**Non-adiabatic shift and width of the G mode as a function of the Fermi level**

The G mode of graphene is the optical vibration at wavevector q = 0 in which the two sublattices, A and B, move against each other in the plane. Its quantum can lift an electron from the valence cone to the conduction cone, and doping blocks part of these transitions. This section derives the resulting change of frequency and damping twice.

**1. Model and conventions**

The sheet is a model of hBN-encapsulated graphene at T = 4 K. The encapsulation enters through three premises: the sheet is flat, its cones have no gap, and its Fermi level is uniform. EF denotes the chemical potential at temperature T, measured from the Dirac point, and

f(E) = 1/{exp[(E − EF)/k_BT] + 1}.

Oscillations vary as exp(−iΩt), so damping gives Ω a negative imaginary part. Energies are converted to wavenumbers by division by hc. P before an integral denotes the principal value.

Let b be the bond length, t the nearest-neighbour hopping and −η its derivative with respect to bond length. The bonds from A to B are τ_j = b(cos θ_j, sin θ_j) with θ_j = 2πj/3 and j = 0, 1, 2. At the corner K = (0, 4π/(3√3 b)) of the Brillouin zone the Bloch phases are exp(iK·τ_j) = exp(iθ_j). The off-diagonal element of the Hamiltonian at K + q, to first order in q, is

−t Σ_j exp(iθ_j)(i q·τ_j) = −i(3tb/2)(q_x + i q_y).

A uniform relative displacement d = u_B − u_A changes each hopping by −η d·τ_j/b. This adds

η Σ_j exp(iθ_j) d·τ_j/b = (3η/2)(d_x + i d_y).

A change of phase of the A orbital multiplies both elements by i. Define ħv = 3tb/2 and G = 3η/2, take d along x, and write q = |q|(cos φ, sin φ) and E = ħv|q|. Then

H = E(cos φ τx + sin φ τy) + G d τy. (1)

Here τx = σx, τy = −σy and τz = −σz, which obey the Pauli algebra. The other valley gives the same form with φ replaced by −φ. The bands have energies ±E, and the difference of their occupations is

F(E) = f(−E) − f(E) = sinh(E/k_BT)/[cosh(E/k_BT) + cosh(EF/k_BT)].

F is even in EF, so all results depend on |EF|. Below, EF ≥ 0 is taken. In the neutral sheet at zero temperature F = 1 for all E > 0. That state is the reference, and ω0 is its G-mode frequency.

With M the mass of a carbon atom and A_c = 3√3 b²/2 the cell area, both routes lead to the coupling constant

α' = ħA_cG²/[πMω0(ħv)²] = (3√3/2π) β² ħ/(Mω0b²), β = ηb/t. (2)

**2. First route: precession of pseudospins**

Treat d(t) as a classical coordinate. For each q, spin and valley, let S be the expectation value of (τx, τy, τz), summed over the two bands. For H = B·τ the Heisenberg equation gives

ħ dS/dt = 2B × S.

In equilibrium S0 = −F(E) n, with n = (cos φ, sin φ, 0). Write S = S0 + s and keep terms linear in d:

ħ ds/dt = 2E n × s − 2GdF ŷ × n.

Since ŷ × n = −cos φ ẑ, the component of s along n stays constant: a uniform oscillation moves no electron within its band. Let p = (−sin φ, cos φ, 0). The other two components obey

ħ ds_p/dt = −2E s_z,
ħ ds_z/dt = 2E s_p + 2GdF cos φ.

Elimination of s_z gives a driven oscillator,

ħ² d²s_p/dt² + 4E² s_p = −4EGF cos φ d.

For a drive of frequency Ω, with a = ħΩ/2, the solution is

s_p = −GF cos φ E d/(E² − a²). (3)

The force on d is −∂⟨H⟩/∂d = −G S_y. The equilibrium part of S_y cancels in the integral over φ, and the induced part is s_p cos φ. Each state q therefore adds −G²F cos²φ E/(E² − a²) to the force constant. Now sum over two spins, two valleys and q, per unit cell. With cos²φ averaging to 1/2,

K_e(Ω) = −[A_cG²/π(ħv)²] ∫ E²F(E)/(E² − a²) dE, (4)

where E runs from 0 to a cutoff Λ.

The relative coordinate has mass M/2 per cell. Its equation of motion is (M/2)(Ω² − ω_b²) = K_e(Ω), where ω_b is the frequency without the cone electrons. The real part of K_e in the reference state is absorbed in ω0. To first order in the remaining force constant ΔK, Ω² − ω0² = 2ω0(Ω − ω0), so that

ħ(Ω − ω0) = Π(Ω) = ħΔK(Ω)/(Mω0).

By (2), the prefactor of (4) turns into −α'. A drive switched on slowly from the distant past means Ω → Ω + i0, and for a > 0

1/(E² − a² − i0) = P 1/(E² − a²) + iπδ(E − a)/(2a).

The real part contains F − 1, because the reference has been subtracted. The imaginary part contains F, because the reference state damps the mode as well:

Re Π = α' P∫₀^∞ E²[1 − F(E)]/(E² − a²) dE, (5)
Im Π = −(π/2)α' a F(a). (6)

The factor 1 − F decays exponentially at large E, which allows the limit Λ → ∞ in (5).

At T = 0, 1 − F equals 1 for E < |EF| and 0 above. An antiderivative of E²/(E² − a²) is

g(E) = E + (a/2) ln|(E − a)/(E + a)|, g(0) = 0. (7)

Evaluating Π at Ω = ω0, where a = ħω0/2, gives the shift

**ħΔω = α'{|EF| + (ħω0/4) ln|(2|EF| − ħω0)/(2|EF| + ħω0)|}.** (8)

The amplitude decays as exp(Im Π t/ħ) and the energy as exp(2 Im Π t/ħ). The full width at half maximum of the corresponding Lorentzian, as an energy, is −2 Im Π:

**Γ = (π/2) α' ħω0 [f(−ħω0/2) − f(ħω0/2)].** (9)

**3. Second route: phonon lifetime and causality**

Now quantise the vibration and begin with the width. In a sheet of N cells the uniform coordinate has mass NM/2, so

d = x0(c + c†), x0² = ħ/(NMω0),

where c removes one phonon. The eigenvectors of (1) at d = 0 are (1, ±exp(−iφ))/√2. Between them |⟨+|τy|−⟩|² = cos²φ.

With n phonons present, absorption has the weight n f(−E)[1 − f(E)] and emission the weight (n + 1) f(E)[1 − f(−E)]. In their difference the coefficient of n is f(−E) − f(E) = F(E). Fermi's golden rule then gives the relaxation rate of n,

γ = (2π/ħ) G²x0² Σ cos²φ F(E) δ(2E − ħω0).

The sum over spins, valleys and wavevectors is

[NA_c/π(ħv)²] ∫ E F(E) δ(2E − ħω0) dE = [NA_c/π(ħv)²] (ħω0/4) F(ħω0/2).

The number of cells cancels, and

ħγ = (π/2) α' ħω0 F(ħω0/2).

This is (9), since a mode whose energy decays at the rate γ has a Lorentzian line of full width ħγ.

The shift follows from causality. Repeat the count for a displacement driven at any frequency Ω > 0, with x0 unchanged. The absorptive part of the response is

Im Π(Ω) = −(π/4) α' ħΩ F(ħΩ/2),

continued to negative Ω as an odd function. Let ΔΠ be the difference between the doped sheet and the reference. For Ω > 0,

Im ΔΠ(Ω) = (π/4) α' ħΩ [1 − F(ħΩ/2)]. (10)

The sign is positive because blocked transitions remove damping.

ΔΠ is the response of a force to an earlier displacement, hence analytic in the upper half of the Ω plane. It also vanishes at high frequency. The two sheets differ by a finite density of electrons and holes, and a drive of fixed strength far above their transition frequencies admixes other states with amplitudes that fall at least as 1/Ω. The Kramers–Kronig relation therefore holds without an added constant:

Re ΔΠ(Ω) = (2/π) P∫₀^∞ Ω' Im ΔΠ(Ω')/(Ω'² − Ω²) dΩ'.

Insert (10) and substitute Ω' = 2E/ħ:

Re ΔΠ(Ω) = α' P∫₀^∞ E²[1 − F(E)]/(E² − a²) dE, a = ħΩ/2.

At T = 0 the integral ends at |EF|. To evaluate it, split the integrand as

E²/(E² − a²) = 1 + (a/2)[1/(E − a) − 1/(E + a)].

The first term contributes |EF|. The principal value of the second contributes (a/2) ln|(|EF| − a)/(|EF| + a)|. At Ω = ω0 this is (8).

**4. Shape of the result, and the static limit**

Put x = 2|EF|/ħω0. Equation (8) becomes

ħΔω = (α'ħω0/2)(x − artanh x) for x < 1,
ħΔω = (α'ħω0/2)(x − arcoth x) for x > 1.

For 0 < x < 1 the mode softens, since artanh x > x. At x = 1 the zero-temperature shift diverges to −∞. Above that point it rises and crosses zero where x = coth x, at x = 1.200. Over the same range the zero-temperature width is a step: (π/2)α'ħω0 for x < 1 and zero for x > 1.

For Ω → 0, taken at q = 0 without collisions, (5) gives α'|EF| at T = 0. A static displacement acts differently. By (1) it moves the Dirac point in the q plane by Gd/ħv and leaves the shape of the cone unchanged. If the electrons relax to equilibrium around the moved point, the doping-dependent energy does not depend on d, and the shift is zero. In terms of (4), relaxation adds an intraband part −G² sin²φ δ(E − |EF|) per state. Its sum contributes −α'|EF| and cancels the interband part. The shift in (8) is therefore non-adiabatic: it requires that the electrons do not relax during a period.

**5. Temperature near the singularity**

Integrate (5) by parts with g from (7). For |EF| ≫ k_BT, and without terms of order exp(−|EF|/k_BT), the shift is α' times the average of g(E) with the weight −df/dE. The average of E is |EF|. The logarithms require

L(s) = ∫ ln|x + s| dx/[4cosh²(x/2)], with x from −∞ to ∞.

Replace ln|x + s| by ln(x + s + i0), differentiate with respect to s, and close the contour in the upper half plane. The weight has double poles −1/(x − x_n)² at x_n = iπ(2n + 1), with n = 0, 1, 2 and so on. The derivative is

2πi Σ_n 1/(s + x_n)² = (1/2πi) ψ'(1/2 − is/2π),

with ψ the digamma function. Since L(s) approaches ln s for large s,

L(s) = ln 2π + Re ψ(1/2 + is/2π).

With a = ħω0/2 the shift becomes

ħΔω = α'{|EF| + (a/2)[Re ψ(1/2 + i(|EF| − a)/2πk_BT) − Re ψ(1/2 + i(|EF| + a)/2πk_BT)]}. (11)

At |EF| = a, ψ(1/2) = −γ_E − 2 ln 2 with Euler's constant γ_E. For k_BT ≪ a,

ħΔω = α'a{1 + (1/2) ln[πk_BT exp(−γ_E)/(4a)]}. (12)

Temperature thus replaces the divergence by a finite value that depends logarithmically on T.

**6. Numbers for the model sheet**

The assumed parameters are ħω0 = 196 meV, b = 0.142 nm and β = 2.45. With M = 12.011 amu, (2) gives α' = 0.00437. The width of the neutral sheet at T = 0 is 10.9 cm⁻¹, and the zero of the shift in (8) lies at |EF| = 118 meV.

At 4 K the thermal energy is k_BT = 0.345 meV. F(ħω0/2) falls from 9/10 to 1/10 while |EF| increases by 2k_BT ln 9 = 1.51 meV. Equations (11) and (6), evaluated at ω0, give:

| \|EF\| (meV) | Re Π/hc (cm⁻¹) | −2 Im Π/hc (cm⁻¹) |
|---|---|---|
| 90 | -2.29 | 10.85 |
| 98 | -7.72 | 5.43 |
| 106 | -1.86 | 0 |

Evaluation at ω0 presupposes that Π changes little when Ω moves by the shift itself. Such a move changes a by half the shift. In the first and last rows this is less than 1/20 of the distance between |EF| and a. In the middle row it exceeds k_BT, so the frequency has to be found from

ħ(Ω − ω0) = Re Π(Ω).

For Λ → ∞ the real part of the reference response does not depend on Ω, so (11) with a = ħΩ/2 supplies the right-hand side. The solution lies at (Ω − ω0)/2πc = -7.14 cm⁻¹. There −2 Im Π/hc is 2.34 cm⁻¹, less than at ω0. On resonance, −2 Im Π is therefore a damping at a stated frequency and is not identified with the full width of a Lorentzian.

Re Π/hc and −2 Im Π/hc, both evaluated at ω0, are plotted against |EF| for T = 4 K, ħω0 = 196 meV, b = 0.142 nm and β = 2.45. The shift has a finite, rounded minimum close to |EF| = ħω0/2, and the damping falls to zero across the same point.

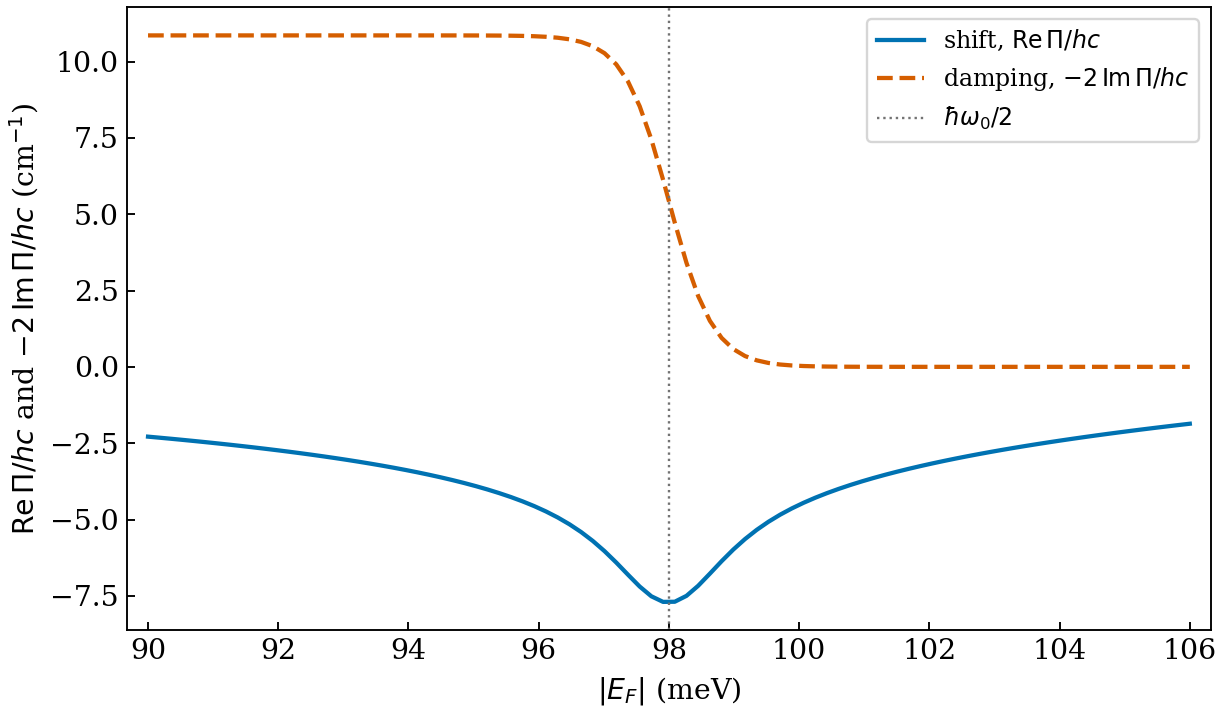

**7. What each route assumes**

Both routes use the following premises:

- The cones are linear and gapless, and the hopping changes linearly with displacement.
- The bond length does not change with doping.
- The vibration has q = 0, and the electrons are independent and free of collisions.
- Before the vibration acts, the electrons are in equilibrium at T and EF.
- The change in frequency is of first order in α'. Equations (8) and (9) also take Π at ω0.

The first route further assumes a classical lattice coordinate, a displacement small enough for linear precession, and a drive switched on slowly in the past. It yields shift and width together from one equation of motion.

The second route assumes a quantised vibration, a continuum of final states and a coupling weak enough for the golden rule. Its shift also needs a causal response and a doping-induced part that vanishes at high frequency. It obtains the width by counting transitions and the shift from the absorption that doping removes, without solving for the motion of the pseudospins.